\section*{Bloch limit: Lorentzian line and the $T_1$--$T_2$ relation}

A two-level emitter with Markovian relaxation has a coherence that decays as $e^{-t/T_2}$. The problems below derive the rate $1/T_2$, the Lorentzian line that follows from it, and the smallest width that a given lifetime allows. The last problem applies the result to a model point defect in a semiconductor.

\subsection*{Conventions and premises}

\begin{itemize}
\item The ground state is $|g\rangle$, the excited state is $|e\rangle$, and $\rho_{ab}=\langle a|\rho|b\rangle$. The Hamiltonian is $H=\hbar\omega_0|e\rangle\langle e|$.
\item $T_1$ is the decay time of the excited population. $T_2$ is the decay time of the coherence amplitude $|\rho_{eg}|$, not of its square.
\item $T_2^*$ denotes the pure dephasing time. It contains no spread of transition frequencies between different emitters.
\item $\omega$ is an angular frequency and $\nu=\omega/2\pi$ is a frequency in hertz. Widths are full widths at half maximum (FWHM).
\item The excited state decays to $|g\rangle$ alone, there is no upward relaxation, and the probing light is weak enough for linear response.
\end{itemize}

\subsection*{Problem 1: Two processes, one coherence}

The density matrix obeys the Markovian master equation
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]
+\frac{1}{T_1}\left(\sigma\rho\sigma^\dagger-\tfrac12\{\sigma^\dagger\sigma,\rho\}\right)
+\frac{1}{2T_2^*}\left(\sigma_z\rho\sigma_z-\rho\right),
\label{eq:master}
\end{equation}
with $\sigma=|g\rangle\langle e|$ and $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$. Find the equations of motion of $\rho_{ee}$ and $\rho_{eg}$, and solve them.

\paragraph{Solution.}
Take the matrix elements term by term, using $\sigma^\dagger\sigma=|e\rangle\langle e|$.

For the population, the commutator has no $ee$ element. The product $\sigma\rho\sigma^\dagger=\rho_{ee}|g\rangle\langle g|$ has none either, and the anticommutator contributes $2\rho_{ee}$. The dephasing term vanishes because $\sigma_z$ acts on $|e\rangle$ with eigenvalue $1$ from both sides. Hence
\begin{equation}
\dot\rho_{ee}=-\frac{\rho_{ee}}{T_1},\qquad \rho_{ee}(t)=\rho_{ee}(0)\,e^{-t/T_1}.
\label{eq:pop}
\end{equation}

For the coherence, $\langle e|[H,\rho]|g\rangle=\hbar\omega_0\rho_{eg}$. The anticommutator now contributes $\rho_{eg}$ once, since $|e\rangle\langle e|$ gives zero on $|g\rangle$. In the dephasing term the two eigenvalues of $\sigma_z$ have opposite signs, so $\langle e|\sigma_z\rho\sigma_z-\rho|g\rangle=-2\rho_{eg}$. Together,
\begin{equation}
\dot\rho_{eg}=-\left(i\omega_0+\frac{1}{2T_1}+\frac{1}{T_2^*}\right)\rho_{eg}.
\end{equation}
The solution is
\begin{equation}
\rho_{eg}(t)=\rho_{eg}(0)\,e^{-i\omega_0t-t/T_2},\qquad
\frac{1}{T_2}=\frac{1}{2T_1}+\frac{1}{T_2^*}.
\label{eq:t2}
\end{equation}
The factor $\tfrac12$ in front of $1/T_1$ arises because population loss acts on one of the two indices of $\rho_{eg}$, but on both indices of $\rho_{ee}$. Without pure dephasing, $|\rho_{eg}|^2$ therefore decays as $e^{-t/T_1}$.

\subsection*{Problem 2: Pure dephasing from a fluctuating frequency}

Replace the dephasing term of \eqref{eq:master} by a classical fluctuation of the transition frequency, $\omega_0\to\omega_0+\delta\omega(t)$. Let $\delta\omega$ be a stationary Gaussian process that is independent of the population decay, with zero mean and
\begin{equation}
\langle\delta\omega(t)\,\delta\omega(t')\rangle=\Delta^2e^{-|t-t'|/\tau_c}.
\end{equation}
Find the averaged coherence, and the limit in which it decays exponentially.

\paragraph{Solution.}
For one realisation of the noise the coherence obeys $\dot\rho_{eg}=-[i\omega_0+i\delta\omega(t)+1/(2T_1)]\rho_{eg}$. Its solution is the noise-free solution times $e^{-i\varphi(t)}$, with $\varphi(t)=\int_0^t\delta\omega(t')\,dt'$. The populations do not contain $\delta\omega$.

The phase $\varphi$ is a linear functional of a Gaussian process, so it is Gaussian with zero mean and $\langle e^{-i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$. The double time integral for $\langle\varphi^2\rangle$ runs over a square whose two triangular halves contribute equally:
\begin{equation}
\tfrac12\langle\varphi^2\rangle=\Delta^2\int_0^t\!dt'\int_0^{t'}\!dt''\,e^{-(t'-t'')/\tau_c}
=\Delta^2\tau_c\,t-\Delta^2\tau_c^2\left(1-e^{-t/\tau_c}\right).
\end{equation}
The average phase factor is thus
\begin{equation}
\langle e^{-i\varphi}\rangle=e^{-\Delta^2\tau_c t}\,
\exp\!\left[(\Delta\tau_c)^2\left(1-e^{-t/\tau_c}\right)\right].
\label{eq:kubo}
\end{equation}
For $t\ge0$ the second factor lies between $1$ and $e^{(\Delta\tau_c)^2}$. Let $\Delta\tau_c\to0$ while $\Delta^2\tau_c$ stays fixed. The second factor then tends to $1$ at every time, and
\begin{equation}
\langle e^{-i\varphi}\rangle\to e^{-t/T_2^*},\qquad \frac{1}{T_2^*}=\Delta^2\tau_c .
\label{eq:narrow}
\end{equation}
This is the Bloch limit. Multiplied by the noise-free solution, it reproduces \eqref{eq:t2}, so the dephasing term in \eqref{eq:master} describes frequency noise that loses its memory before it has built up an appreciable phase.

\subsection*{Problem 3: From the coherence to the line}

Define the normalised absorption line shape by
\begin{equation}
S(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty dt\,e^{i\omega t}\,\frac{C(t)}{C(0)},\qquad
C(t)=\langle\mu(t)\mu(0)\rangle,
\end{equation}
with the dipole operator $\mu=d\,(|e\rangle\langle g|+|g\rangle\langle e|)$ and real $d$. The emitter starts in $|g\rangle$. Calculate $S(\omega)$.

\paragraph{Solution.}
For Markovian dynamics the quantum regression theorem gives $C(t)=\mathrm{Tr}[\mu X(t)]$. Here $X$ obeys the same linear equation \eqref{eq:master} as $\rho$, with the initial value
\begin{equation}
X(0)=\mu|g\rangle\langle g|=d\,|e\rangle\langle g| .
\end{equation}
This operator has an $eg$ element and no other. By Problem 1 that element evolves by itself, so $X(t)=d\,e^{-i\omega_0t-t/T_2}|e\rangle\langle g|$. The trace with $\mu$ supplies a second factor $d$:
\begin{equation}
C(t)=d^2e^{-i\omega_0t-t/T_2}.
\end{equation}
The optical correlation function therefore decays with $T_2$, and $T_1$ enters through $T_2$. The remaining integral is elementary:
\begin{equation}
S(\omega)=\frac1\pi\,\mathrm{Re}\,\frac{1}{1/T_2-i(\omega-\omega_0)}
=\frac1\pi\,\frac{1/T_2}{(\omega-\omega_0)^2+1/T_2^2}.
\label{eq:lorentz}
\end{equation}
This is a Lorentzian centred at $\omega_0$, with unit area when $\omega$ runs over the whole real axis.

\subsection*{Problem 4: The width in hertz}

Find the FWHM of \eqref{eq:lorentz} in angular frequency and in hertz. Split it into a lifetime part and a dephasing part. Which fraction of the area lies between the two half-maximum points?

\paragraph{Solution.}
The maximum is $S(\omega_0)=T_2/\pi$. Half of it is reached where $(\omega-\omega_0)^2=1/T_2^2$, that is at $\omega-\omega_0=\pm1/T_2$. The full width is $2/T_2$ in angular frequency. Division by $2\pi$ gives the width in hertz,
\begin{equation}
\delta\nu=\frac{1}{\pi T_2}=\frac{1}{2\pi T_1}+\frac{1}{\pi T_2^*},
\label{eq:width}
\end{equation}
where the second form uses \eqref{eq:t2}. The two parts add linearly because the two decay rates add in the exponent of the coherence.

For the area, substitute $x=(\omega-\omega_0)T_2$:
\begin{equation}
\frac1\pi\int_{-1}^{1}\frac{dx}{1+x^2}=\frac{2}{\pi}\arctan 1=\frac12 .
\end{equation}
Half of the absorption lies inside the FWHM, and the other half lies in the wings.

\subsection*{Problem 5: Why the lifetime sets a lower bound}

Forget the origin of $T_2$. Suppose that the population follows \eqref{eq:pop}, that $|\rho_{eg}|$ decays as $e^{-t/T_2}$, and that both laws hold for every initial state and all $t\ge0$. Show that $T_2\le2T_1$, and find the smallest possible width.

\paragraph{Solution.}
A density matrix has no negative eigenvalue, so its determinant is not negative: $|\rho_{eg}|^2\le\rho_{ee}\rho_{gg}$. Start from the equal superposition, where $\rho_{ee}=\tfrac12$ and $|\rho_{eg}|=\tfrac12$. At time $t$ the determinant is
\begin{equation}
D(t)=\tfrac12e^{-t/T_1}\left(1-\tfrac12e^{-t/T_1}\right)-\tfrac14e^{-2t/T_2}.
\label{eq:det}
\end{equation}
The bracket is at most $1$, so $D(t)\ge0$ requires $\tfrac14e^{-2t/T_2}\le\tfrac12e^{-t/T_1}$, or
\begin{equation}
e^{(1/T_1-2/T_2)t}\le2\quad\text{for all }t\ge0 .
\end{equation}
A positive exponent would break this inequality at late times. Hence $1/T_1\le2/T_2$, which is $T_2\le2T_1$. With \eqref{eq:width},
\begin{equation}
\delta\nu=\frac{1}{\pi T_2}\ge\frac{1}{2\pi T_1}.
\label{eq:bound}
\end{equation}

To see a violation in numbers, try $T_2=3T_1$. At $t=3T_1$ equation \eqref{eq:det} gives $D=$ −0.00956, which no density matrix can have.

The bound can be reached. For $T_2=2T_1$ and $y=e^{-t/T_1}$ the determinant becomes $D=\tfrac14y(1-y)$, which is not negative for $0<y\le1$. Master equation \eqref{eq:master} realises this case when $1/T_2^*=0$. The condition $T_2\le2T_1$ is thus the same statement as $1/T_2^*\ge0$.

At the bound, $T_2=2T_1$, the determinant never becomes negative, whereas for $T_2=3T_1$ it is positive at first and falls below zero after $t\approx$ 1.83$\,T_1$. The plot shows $D(t)$ from \eqref{eq:det} for these two coherence times, with the equal superposition as the initial state in both cases.

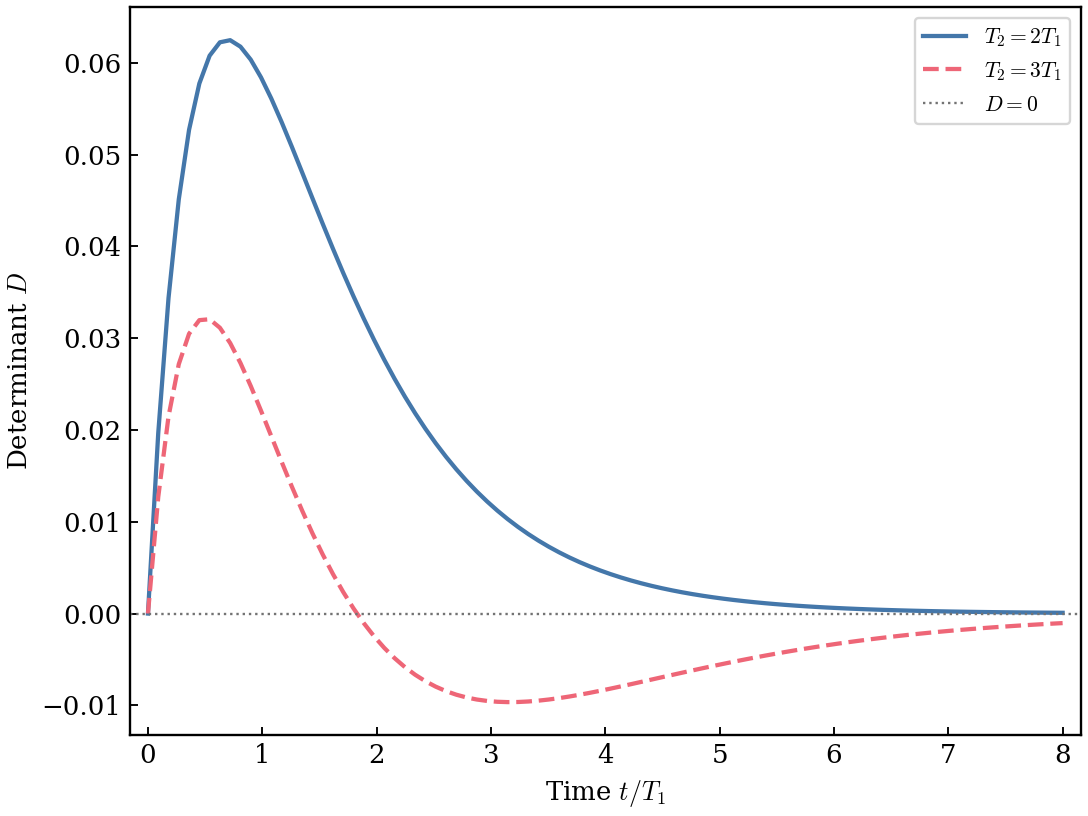

\subsection*{Problem 6: A point defect in a semiconductor at low temperature}

Consider one optically active point defect in a semiconductor, modelled as the two-level emitter above. The temperature is 1.5~K. The model has an assumed excited-state lifetime $T_1$ of 4.5~ns and an assumed transition energy of 1.0~eV.

\begin{enumerate}
\item Check the premise of no upward relaxation.
\item Calculate the smallest width that the lifetime allows.
\item The exercise gives a homogeneous Lorentzian width of 48~MHz. Find $T_2$ and $T_2^*$.
\item Suppose that the dephasing comes from the frequency noise of Problem 2, with an assumed correlation time $\tau_c$ of 100~ps. Find $\Delta$ and test the Bloch limit.
\item A second reading gives a width of 30~MHz for the same defect. Can it be accepted together with the stated $T_1$?
\end{enumerate}

\paragraph{Solution.}
\textbf{1.} For an environment in thermal equilibrium, detailed balance fixes the ratio of the upward to the downward rate at $e^{-\hbar\omega_0/k_BT}$. Here $\hbar\omega_0/k_BT$ is 7740. The exponential of minus this number is the relative size of the upward rate, which the model sets to zero.

\textbf{2.} Equation \eqref{eq:bound} gives a smallest width $1/(2\pi T_1)$ of 35.4~MHz. It belongs to the longest coherence time, $2T_1$, which is 9.0~ns.

\textbf{3.} The given width exceeds the bound, so a solution with positive $T_2^*$ exists. Inverting \eqref{eq:width} gives $T_2=1/(\pi\,\delta\nu)$, which is 6.63~ns. The pure dephasing time follows from
\begin{equation}
\frac{1}{T_2^*}=\pi\,\delta\nu-\frac{1}{2T_1}
\end{equation}
and is 25.2~ns. The contributions are:

\begin{center}
\begin{tabular}{lcc}
Process & Coherence decay rate (ns$^{-1}$) & Width (MHz)\\
\hline
Population decay & 0.111 & 35.4\\
Pure dephasing & 0.0397 & 12.6\\
Sum & 0.151 & 48
\end{tabular}
\end{center}

Population decay supplies the larger part of this width.

\textbf{4.} From \eqref{eq:narrow}, $\Delta=1/\sqrt{T_2^*\tau_c}$, which is 0.630~ns$^{-1}$ as an angular frequency. The parameter of the Bloch limit is $\Delta\tau_c=\sqrt{\tau_c/T_2^*}$, with the value 0.0630. By \eqref{eq:kubo} the averaged coherence then differs from the pure exponential by a factor of at most $e^{(\Delta\tau_c)^2}$, a relative deviation of 0.398 percent. The model is consistent with the exponential decay to within this deviation.

The noise amplitude in hertz, $\Delta/2\pi$, is 100~MHz. It is larger than the dephasing part of the width, because \eqref{eq:narrow} gives
\begin{equation}
\frac{1}{\pi T_2^*}=2\Delta\tau_c\,\frac{\Delta}{2\pi},
\end{equation}
and $2\Delta\tau_c$ is below $1$ here. Fast fluctuations average out before they can displace the line by their full amplitude.

\textbf{5.} No. The second reading would require $T_2=1/(\pi\,\delta\nu)$ of 10.6~ns, which exceeds $2T_1$. Equation \eqref{eq:t2} would then demand a negative $1/T_2^*$, which Problem 5 excludes. Either the width, the lifetime or one of the premises of the model must be wrong.